Weak laser pulses excite a single nanocrystal, here a model CdSe/CdS dot, and detectors A and B share its light. Let $g$ be the coincidences within one pulse divided by those in which A clicks after one pulse and B after the next, and $\eta_m$ the probability that the step from $m$ to $m-1$ excitons emits a photon. In the weak limit $g\to\eta_2/\eta_1$, although each coincidence needs two photons. The squares show where the other $\eta_1$ goes.

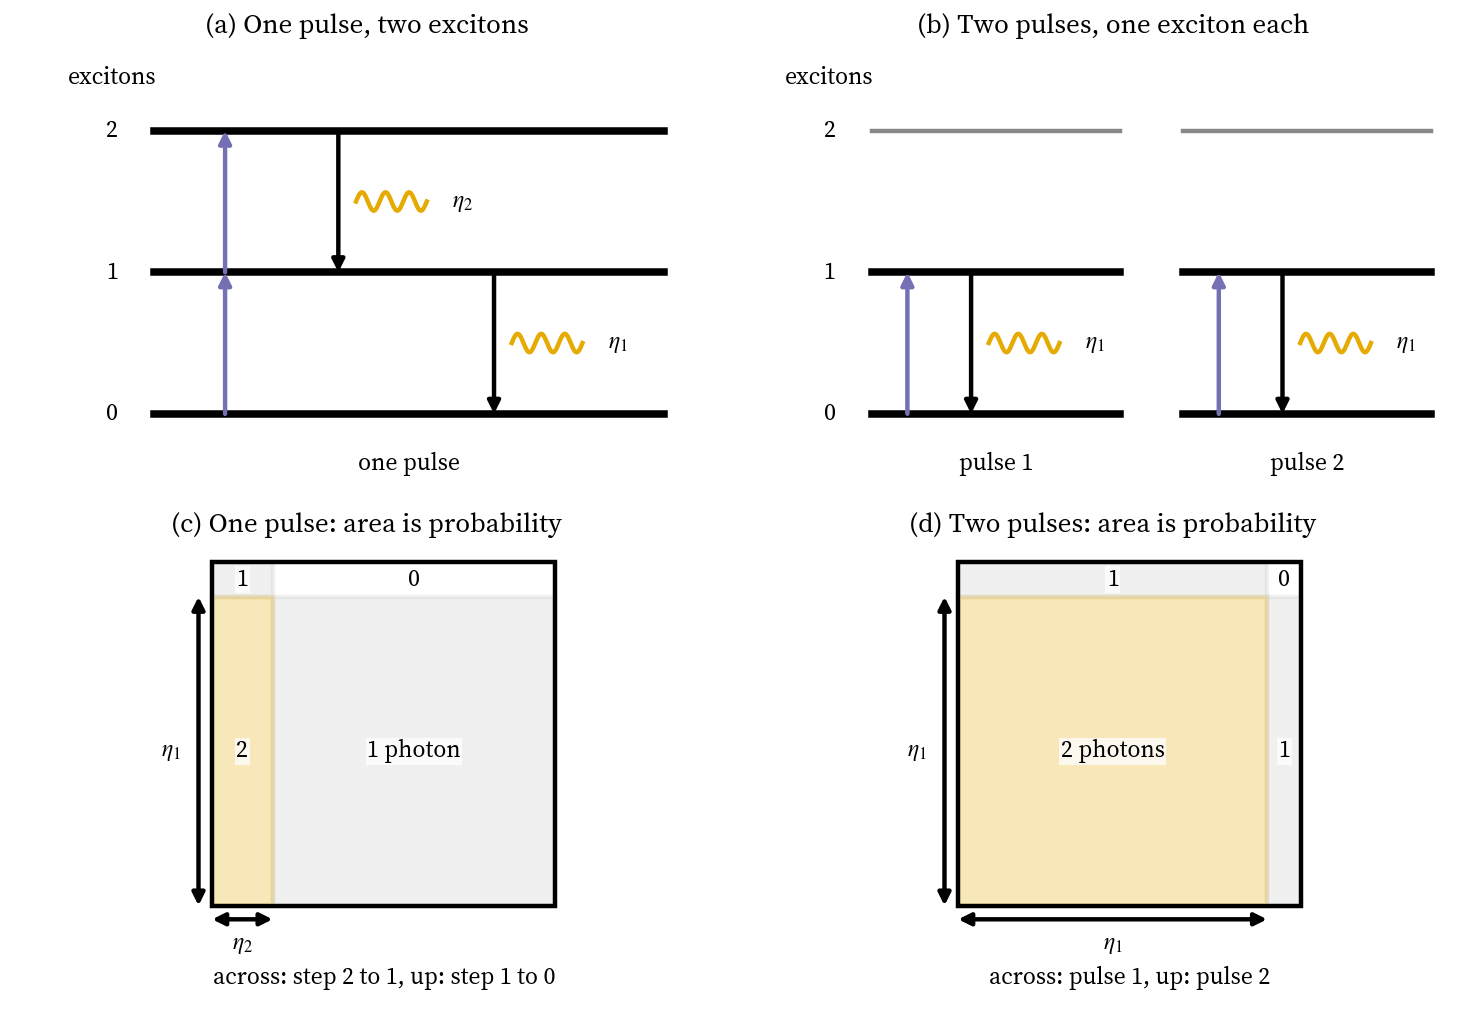

**Frames of (c) and (d).** Both squares carry equal weight. With Poisson absorption of mean $\mu$, two excitons in one pulse have probability $\mu^2/2$, doubled because either photon may go to A. Two pulses give $\mu\cdot\mu$, undoubled: A takes pulse 1, B pulse 2.

**Vertical arrows beside the squares.** The gold areas are equally tall, provided that an exciton left by a biexciton emits like any other. Only the widths differ: count how often the narrow one fits into the wide one, and you have $1/g$.

**Large grey field in (c).** Most doubly excited dots end here: the first step is dark, the second emits. One photon makes no pair.

**Horizontal arrow under (d).** Halve $\eta_1$ at fixed $\eta_2$. The gold in (c) halves, the gold in (d) shrinks to a quarter, and $g$ doubles with the biexciton yield unchanged.